NORMAL DATA WITH READINGS BELOW A DETECTION LIMIT: NOTES IN THE MARGIN

The statement. Let x = log₁₀(C/C₀) be the logarithm of the sodium concentration C in process water, with C₀ = 1 ng/L. The readings are independent, and x is normal with mean μ and variance σ². A limit L is fixed before sampling. Of all readings, c ≥ 1 are reported as "below L" and r ≥ 1 are reported as numbers x₁ … x_r, none below L, with mean x̄ > L and variance s² = Σ(xᵢ − x̄)²/r. The maximum-likelihood estimates satisfy

μ = x̄ − q(x̄ − L),  σ² = s² + q(x̄ − L)²,

q = Y/(Y − u),  u = (L − μ)/σ,  Y = (c/r) φ(u)/Φ(u).

Here φ and Φ are the standard normal density and distribution function. In the two equations, and wherever a derivative is set to zero, μ and σ denote the estimates.

Note 1. At "maximum likelihood": what is maximised

A numerical reading contributes its density, φ((xᵢ − μ)/σ)/σ. A reading below L contributes the probability of that report, Φ(u). Up to a constant, the log-likelihood is therefore

ℓ = c ln Φ(u) − r ln σ − r[s² + (x̄ − μ)²]/(2σ²).

The last term uses Σ(xᵢ − μ)² = r[s² + (x̄ − μ)²], which holds with divisor r in s².

Note 2. At "satisfy": the two derivatives

Since ∂u/∂μ = −1/σ and ∂u/∂σ = −u/σ,

∂ℓ/∂μ = (r/σ)[(x̄ − μ)/σ − Y],
∂ℓ/∂σ = (r/σ³)[s² + (x̄ − μ)² − σ²(1 + uY)].

Setting both to zero gives

(A) x̄ − μ = σY,
(B) s² + (x̄ − μ)² = σ²(1 + uY).

Note 3. At "q": where the fraction comes from

By definition L − μ = σu. Subtracting this from (A) gives x̄ − L = σ(Y − u). Because x̄ > L, the denominator Y − u is positive. Dividing (A) by this relation gives

(x̄ − μ)/(x̄ − L) = Y/(Y − u) = q,

which is the equation for μ. Next, insert (A) into (B):

s² = σ²(1 + uY − Y²), hence σ² = s² + σ²Y(Y − u).

The last product equals q·σ²(Y − u)² = q(x̄ − L)². That is the equation for σ².

The number q is positive, and it may exceed 1. From μ − L = (1 − q)(x̄ − L) it follows that q < 1 when the estimated mean lies above the limit, q = 1 when it lies on the limit, and q > 1 when it lies below.

Note 4. At "μ = …, σ² = …": these are not yet explicit

The right-hand sides contain u, which contains μ and σ. Dividing s² = σ²(1 + uY − Y²) by (x̄ − L)² = σ²(Y − u)² removes σ:

s²/(x̄ − L)² = (1 + uY − Y²)/(Y − u)².

This is one equation for the one unknown u, with Y a function of u. A root with Y > u gives σ = (x̄ − L)/(Y − u) and then μ = L − σu.

The number q, found from this root, is plotted against s²/(x̄ − L)² for three fixed ratios c/r. It rises with the relative spread of the numerical readings and with the proportion of readings below L. Where a curve crosses q = 1 the estimated mean passes below the limit; for c/r = 2 it lies below the limit over the whole range shown.

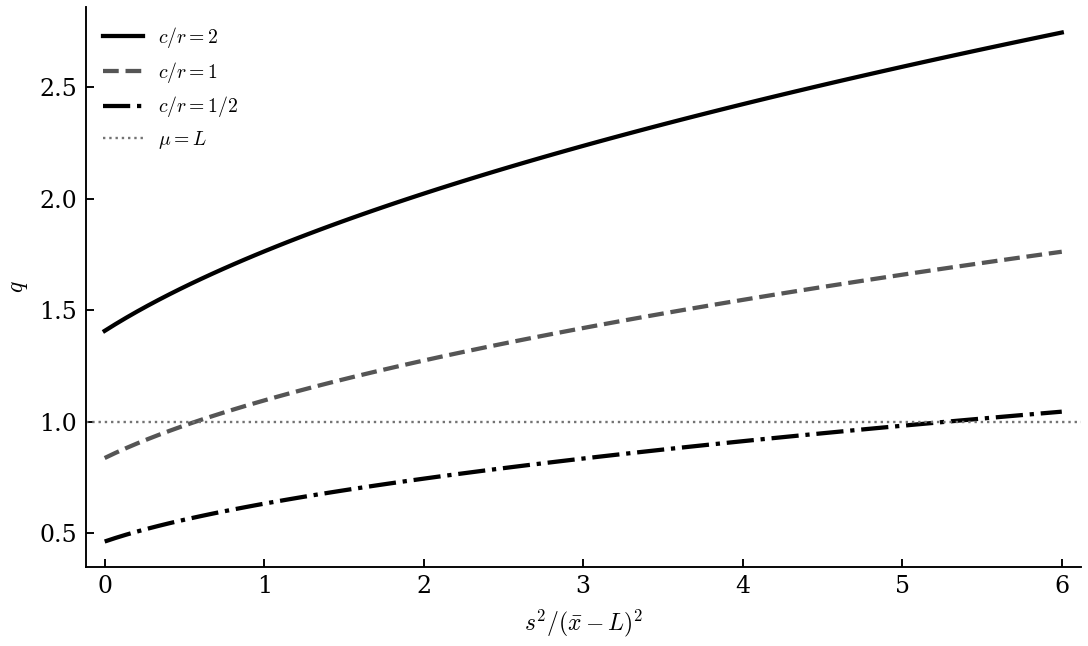

Note 5. At "the estimates": why there is one maximum

Use η = 1/σ > 0 and ξ = μ/σ as coordinates. Then, up to a constant,

ℓ = c ln Φ(Lη − ξ) + r ln η − ½ Σ(xᵢη − ξ)².

Write λ(u) = φ(u)/Φ(u). The second derivative of ln Φ is −λ(λ + u). A standard normal variable conditioned to lie below u has mean −λ, and this mean is less than u, so λ + u > 0 and ln Φ is concave. The other two terms are concave as well. The term r ln η curves downward in every direction that changes η, and the quadratic term does so in the direction that changes ξ alone. Hence ℓ is strictly concave and has at most one stationary point, which is then its maximum.

A maximum exists. As η → 0, the term r ln η sends ℓ to −∞. Along a ray to infinity, either some xᵢη − ξ grows linearly, and its square outweighs ln η, or all xᵢη − ξ stay constant. In the second case all xᵢ are equal to x̄ and η grows, so Lη − ξ falls linearly to −∞. Then ln Φ(−z) ≤ −z²/2 for z ≥ 0 outweighs ln η. So ℓ → −∞ along every ray, and a concave function with this property, continuous for η > 0, attains its maximum. The argument covers r = 1, where s² = 0.

Note 6. At "below L": what the equations put in place of the missing numbers

For a normal variable X conditioned to lie below L,

E[X | X < L] = μ − σλ,  E[(X − μ)² | X < L] = σ²(1 − uλ).

With rY = cλ, equations (A) and (B) become

(r + c)μ = r x̄ + c E[X | X < L],
(r + c)σ² = Σ(xᵢ − μ)² + c E[(X − μ)² | X < L].

Each missing reading enters the mean through its conditional expectation. It enters the variance through its conditional mean square about μ, so the spread of the missing readings is counted too.

Note 7. A model with a closed solution: two readings below, two above

The equations become algebraic when μ = L, since then u = 0 and λ(0) = √(2/π). Write d = x̄ − L. With u = 0, the equation of Note 4 requires

s²/d² = πr²/(2c²) − 1.

Which sample sizes allow this? The distances xᵢ − L are not negative, so Σ(xᵢ − L)² ≤ [Σ(xᵢ − L)]², which means s² + d² ≤ r d². Together with s² ≥ 0 this confines c to

√(πr/2) ≤ c ≤ r√(π/2).

For r = 1 both bounds equal √(π/2), which lies between 1 and 2, so no integer c fits. For r = 2 the lower bound √π lies between 1 and 2, and c = 2 fits. For r ≥ 3 the lower bound exceeds 2, so c ≥ 3. The smallest sample with its estimated mean on the limit therefore has c = r = 2.

Put a = √(π/2 − 1). The two numerical readings must be

x₁ = L + d(1 − a),  x₂ = L + d(1 + a),

with x̄ = L + d and s² = a²d².

Solve this model directly from its likelihood:

ℓ = 2 ln Φ((L − μ)/σ) − 2 ln σ − [a²d² + (L + d − μ)²]/σ².

At μ = L, the condition ∂ℓ/∂μ = 0 reads 2d/σ² = 2√(2/π)/σ, so σ = d√(π/2). The condition ∂ℓ/∂σ = 0 reads σ² = d²(1 + a²) = πd²/2. The two agree, so this is the stationary point and, by Note 5, the maximum:

μ = L,  σ = d√(π/2).

The general statement gives the same. Here u = 0, Y = √(2/π) and q = 1, so μ = x̄ − d = L and σ² = a²d² + d² = πd²/2.

Note 8. The same model in numbers

Take a detection limit of 10 ng/L and d = 0.5, both chosen for the exercise. Then:

L = 1
x₁ = 1.122, a concentration of 13.3 ng/L
x₂ = 1.878, a concentration of 75.5 ng/L
two further readings: below L
μ = 1
σ = 0.6267

The conditional mean of a missing reading is L − σ√(2/π) = L − d = 0.500. Two readings with mean L − d and two with mean L + d average to L, as Note 6 demands.

Entering L itself for each missing reading gives another answer. The mean becomes L + d/2 = 1.25, and the standard deviation with divisor 4 becomes d√(π − 1)/2 = 0.366. In this model the substitution raises the mean and lowers the standard deviation.

Note 9. At "divisor r": the model detects the wrong one

With divisor r − 1 = 1, the variance of the two numerical readings would be 2a²d². Keeping q = 1, the formula would then return σ² = 2a²d² + d² = (π − 1)d², or σ = 0.7317. The likelihood equation demands πd²/2, or σ = 0.6267. The divisor r belongs to the formula because Note 1 replaced a sum of squares by r times s².

Note 10. At "u": a two-reading check away from zero

At u = 0 a wrong sign in front of u would go unnoticed. Take c = r = 1, with the single numerical reading x̄ = L + d. Now s² = 0, so σ² = qd². Since d = σ(Y − u), this gives q(Y − u)² = 1, that is,

Y(Y − u) = 1,  Y = φ(u)/Φ(u).

Hence q = Y² and

μ = L + d(1 − Y²),  σ = dY.

The whole sample is solved by one number u, independent of L and d:

u = −0.1784
Y = 0.9148
q = 0.8368

With L and d as in Note 8, μ = 1.082 and σ = 0.4574. The estimated mean lies above the limit, in accord with u < 0 and q < 1. The estimated σ is positive although s² = 0: the report "below L" carries information on the spread.

Note 11. At "log₁₀": going back to concentrations

Changing to natural logarithms multiplies x, L, μ and σ by ln 10 and leaves u, Y and q unchanged. The fitted concentration distribution is therefore the same in either base.

The value C₀·10^μ is the estimated median concentration, because the logarithm preserves order and μ is the median of x. The estimated mean concentration follows from the normal integral of 10^x:

E[C] = C₀·10^μ·exp[(σ ln 10)²/2].

For the four readings of Note 8 the median is 10 ng/L and the mean is 28.3 ng/L. Both are maximum-likelihood estimates under the normal model for x, because a function of the parameters is estimated by the same function of their estimates.